PROJECTED EXCHANGE BETWEEN TWO EXCHANGE-ONLY QUBITS

Six electrons sit in a row of six dots. Electrons 1, 2, 3 form qubit a, and electrons 4, 5, 6 form qubit b. A weak exchange J S3·S4 joins the two triples. Restricted to the states in which each triple has total spin 1/2, this coupling becomes

P (J S3·S4) P = J A3 A4 (Sa·Sb),

A3 = (1 + 2 Z12)/3,  A4 = (1 + 2 Z56)/3.

Conventions. Spin operators are in units of ħ, and J is an energy. Sa = S1 + S2 + S3 and Sb = S4 + S5 + S6 are the total spins of the triples. Zij is +1 when electrons i and j form a singlet and −1 when they form a triplet. P = Pa Pb, where Pa and Pb project onto total spin 1/2 of triples a and b. The right-hand side is understood to act within the projected sector.

1. MODEL AND GAP

The model of the ²⁸Si device has one electron per dot, each in a single non-degenerate orbital and valley state. Magnetic field, nuclear fields and spin-orbit terms are set to zero. The always-on exchange inside the triples has equal strength J0 > 0:

H0 = J0 (S1·S2 + S2·S3 + S4·S5 + S5·S6).

For triple a, let S13 = S1 + S3. Then

S1·S2 + S2·S3 = S2·S13 = (Sa² − S13² − S2²)/2.

Inserting the spin quantum numbers gives three levels:

- S13 = 1, total spin 1/2: energy −J0 (lower qubit level).
- S13 = 0, total spin 1/2: energy 0 (upper qubit level).
- S13 = 1, total spin 3/2: energy +J0/2 (the quartet).

Triple b has the same levels. With both triples at spin 1/2, the pair energies are −2J0, −J0 and 0. With at least one quartet they are −J0/2, +J0/2 and +J0. The smallest distance between the two sets is J0/2, so the wanted sector is separated from the rest by a gap.

Add V = J S3·S4 with |J| much smaller than J0/2. A process that leaves the sector has to return to it, which takes two factors of V. Such processes therefore start at order J². Through first order in J, the effective Hamiltonian is P H0 P + P V P. Both routes below evaluate P V P.

2. ROUTE ONE: ROTATIONAL SYMMETRY

Step 1. Count the states. Three spins 1/2 have 8 states: one quartet with 4 states and two doublets with 2 states each. The spin-1/2 sector is thus a two-valued label (which doublet) combined with an effective spin 1/2. The label carries the qubit. Sa acts on the effective spin and leaves the label alone.

Step 2. Use the Wigner–Eckart theorem. S3 is a vector operator under the rotations generated by Sa. Between states of total spin 1/2, its components are therefore proportional to those of Sa. The factor of proportionality can depend on the doublet labels, so it is an operator A3 on the label:

Pa S3 Pa = A3 Sa.

A3 commutes with Sa, because the two act on different factors of the sector.

Step 3. Find A3 by taking the scalar product with Sa. Since Sa commutes with Pa, and Sa² = 3/4 in the sector,

Pa (S3·Sa) Pa = A3 Sa² = (3/4) A3.

Step 4. Evaluate the left side. With S12 = S1 + S2 we have S12 = Sa − S3. Squaring gives

S12² = Sa² + S3² − 2 S3·Sa,

and hence

S3·Sa = (Sa² + S3² − S12²)/2 = (3/2 − S12²)/2.

Therefore

A3 = (4/3)(3/4 − S12²/2) = 1 − (2/3) S12².

Step 5. Express S12² through Z12. The value of S12² is 0 for a singlet and 2 for a triplet, so S12² = 1 − Z12. This gives

A3 = 1 − (2/3)(1 − Z12) = (1 + 2 Z12)/3.

Step 6. Treat triple b. The same steps with 3 replaced by 4 and the pair 12 replaced by 56 give Pb S4 Pb = A4 Sb with A4 = (1 + 2 Z56)/3.

Step 7. Combine the triples. Operators of different triples commute, so for each component k = x, y, z

P S3k S4k P = (Pa S3k Pa)(Pb S4k Pb) = A3 Sak A4 Sbk.

Summing over k and multiplying by J gives

P V P = J A3 A4 (Sa·Sb).

3. ROUTE TWO: EXPLICIT STATES

Step 1. Write the four spin-1/2 states of triple a. The first symbol is the state of the pair 12, and the arrow is electron 3. The pair states are s = (↑↓ − ↓↑)/√2, t+ = ↑↑, t0 = (↑↓ + ↓↑)/√2 and t− = ↓↓.

|s, up⟩ = s ↑
|s, down⟩ = s ↓
|t, up⟩ = √(2/3) t+ ↓ − √(1/3) t0 ↑
|t, down⟩ = √(1/3) t0 ↓ − √(2/3) t− ↑

Applying the total lowering operator to an "up" state gives the "down" state of the same row pair with coefficient +1. Applying the total raising operator to |t, up⟩ gives √(2/3) t+ ↑ − √(1/3) √2 t+ ↑ = 0, which confirms total spin 1/2.

Step 2. Remove the cross terms. S3 acts on electron 3 and leaves the pair 12 unchanged. The state s is orthogonal to t+, t0 and t−. All matrix elements of S3 between the s rows and the t rows therefore vanish.

Step 3. Compute the z component.

⟨s, up| S3z |s, up⟩ = +1/2
⟨s, down| S3z |s, down⟩ = −1/2
⟨t, up| S3z |t, up⟩ = (2/3)(−1/2) + (1/3)(+1/2) = −1/6
⟨t, down| S3z |t, down⟩ = (1/3)(−1/2) + (2/3)(+1/2) = +1/6

S3z conserves the total z component, so it does not connect up with down. Compared with Saz, whose values are +1/2 and −1/2, the s rows carry the factor 1 and the t rows carry the factor −1/3.

Step 4. Compute the raising component S3+ = S3x + i S3y.

⟨s, up| S3+ |s, down⟩ = 1

For the t rows, S3+ turns t0 ↓ into t0 ↑ and annihilates t− ↑. Hence

S3+ |t, down⟩ = √(1/3) t0 ↑,

⟨t, up| S3+ |t, down⟩ = −√(1/3) √(1/3) = −1/3.

The corresponding element of Sa+ is 1 in both cases. The factors are again 1 and −1/3. The lowering component follows by Hermitian conjugation.

Step 5. Write the factors as one operator. Let A3 = α + β Z12. The s rows require α + β = 1, and the t rows require α − β = −1/3. The solution is α = 1/3 and β = 2/3, so A3 = (1 + 2 Z12)/3.

Step 6. Build the states of triple b in the same way, with the pair 56 in place of 12 and electron 4 in place of 3. The same sums give A4 = (1 + 2 Z56)/3.

Step 7. Insert both into

S3·S4 = S3z S4z + (S3+ S4− + S3− S4+)/2.

Each component of S3 becomes A3 times the same component of Sa, and each component of S4 becomes A4 times that of Sb. The common factor A3 A4 comes out, and what remains is Sa·Sb:

P V P = J A3 A4 (Sa·Sb).

4. WHAT EACH ROUTE ASSUMES

Both routes assume that the coupling has the isotropic form J S3·S4 and that each triple is restricted to total spin 1/2. Using P V P as the effective coupling further assumes the gap of section 1 and first order in J. The projection identity itself does not depend on the values of the exchange energies inside the triples.

Route one assumes the Wigner–Eckart theorem. Its conditions hold here: S3 is a vector operator under rotations generated by Sa, and both doublets have total spin 1/2 with up and down states linked by the same ladder operators. No wave function is needed.

Route two assumes no theorem about vector operators. It needs the four states of each triple with the stated relative signs. Reversing the sign of |t, down⟩ alone would reverse the t-row element of S3+, and also that of Sa+, so both would have to be recomputed in the new basis.

5. USING THE RESULT

In the pair basis, A3 A4 takes these values:

Pair 12 | Pair 56 | Coupling of Sa and Sb
singlet | singlet | J
singlet | triplet | −J/3
triplet | singlet | −J/3
triplet | triplet | J/9

The coupling thus changes sign with the pair states. If Sa and Sb are prepared in their joint triplet, Sa·Sb = 1/4, and the projected coupling becomes

J/36 + (J/18)(Z12 + Z56) + (J/9) Z12 Z56.

The last term is the two-qubit interaction, and the middle term shifts each qubit separately.

The always-on qubit levels of section 1 are labelled by the pair 13, so A3 has to be re-expressed. In the spin-1/2 sector, Si·Sj = −1/4 − Zij/2. The sum of Si·Sj over the three pairs is (3/4 − 9/4)/2 = −3/4, hence Z12 + Z23 + Z13 = 0. Exchanging electrons 1 and 3 maps each qubit level onto itself, so Z12 and Z23 have equal averages:

- Lower level, Z13 = −1: average Z12 = 1/2, average A3 = 2/3.
- Upper level, Z13 = +1: average Z12 = −1/2, average A3 = 0.

Mirror symmetry gives the same averages for A4. With both qubits in the lower level, the first-order coupling is (4J/9) Sa·Sb. Its triplet lies above its singlet by 4J/9 for J > 0.

With one qubit up and one down, the average coupling vanishes, but an exchange of the excitation remains. Because Z12² = 1, the element of Z12 between the two levels has magnitude √(1 − 1/4) = √3/2, and that of A3 has magnitude 1/√3. The excitation is therefore swapped with an amplitude of magnitude (J/3)|Sa·Sb|. For the joint singlet, where Sa·Sb = −3/4, the two swap eigenstates are split by J/2.

Worked example. Take an assumed internal exchange J0 = 0.001 meV and an assumed ratio J/J0 = 0.02, so that J = 2.00 × 10⁻⁵ meV. The projected model predicts a splitting of

4J/9 = 8.89 × 10⁻⁶ meV

between the joint singlet and triplet of the lowest level. Diagonalising H0 + V in all 64 spin states gives 8.94 × 10⁻⁶ meV, a deviation of 0.58 percent from the first-order value. Reducing J/J0 by a factor of 10 lowers the deviation to 0.059 percent. These numbers belong to the model with the assumed exchange energies.

The full splitting lies above the first-order value 4J/9 and approaches it as J/J0 decreases. The plot shows the splitting between the joint singlet and triplet of the lowest level, divided by J, against J/J0, with J0 held at 0.001 meV in both triples.

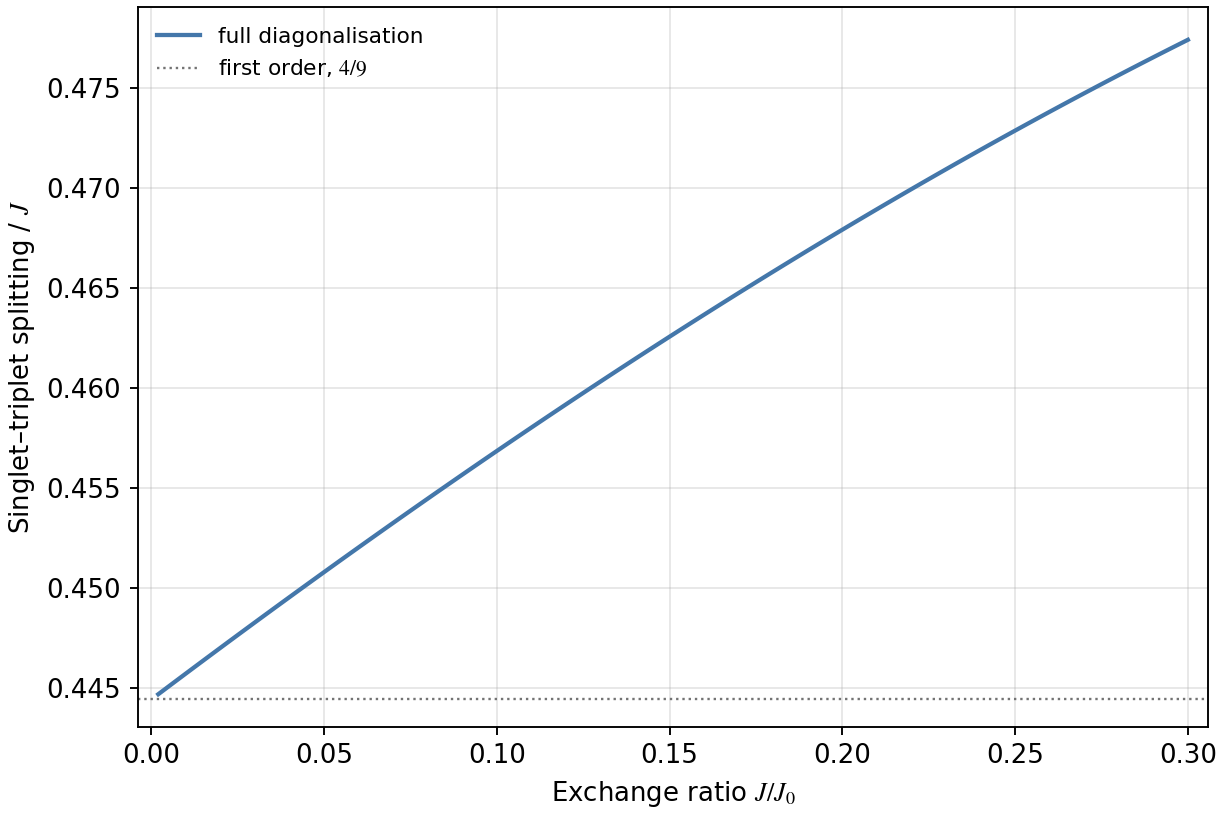

